**Why the surviving coupling isn't the peak of the blue curve**

The 0.28 you read at the peak in (b) is a subtotal: it leaves out every part of the film thicker than the mean by more than 0.125 nm. Here is how the total builds up.

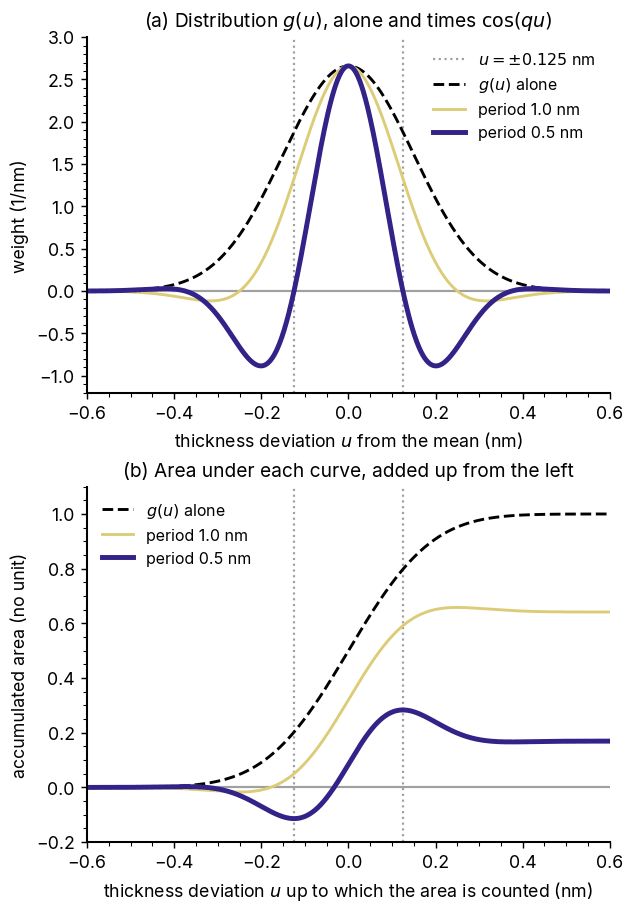

1. **Dashed curve, (a).** This model has two magnetic layers separated by a metal spacer of uneven thickness. The curve shows how the film's area is shared among the deviations $u$ from the mean thickness.

2. **Dark blue, (a).** The coupling oscillates with thickness. Starting from a crest at $u=0$, it changes sign a quarter period away, at the dotted lines. From there to 0.375 nm, film counts negatively; farther out there is hardly any.

3. **Dark blue, (b).** Add up the area from the left. Between the dotted lines the sum climbs by about 0.4. The two outer regions take back equal amounts, together more than half of that climb. The surviving fraction is the height at the far right edge.

4. **Yellow.** Doubling the period moves the sign change out to 0.25 nm, where little film is left to cancel anything. Compare the two final heights.

The blue remainder is a small difference between larger areas, so it depends on the bell shape. A flat distribution with the same standard deviation would make it slightly negative.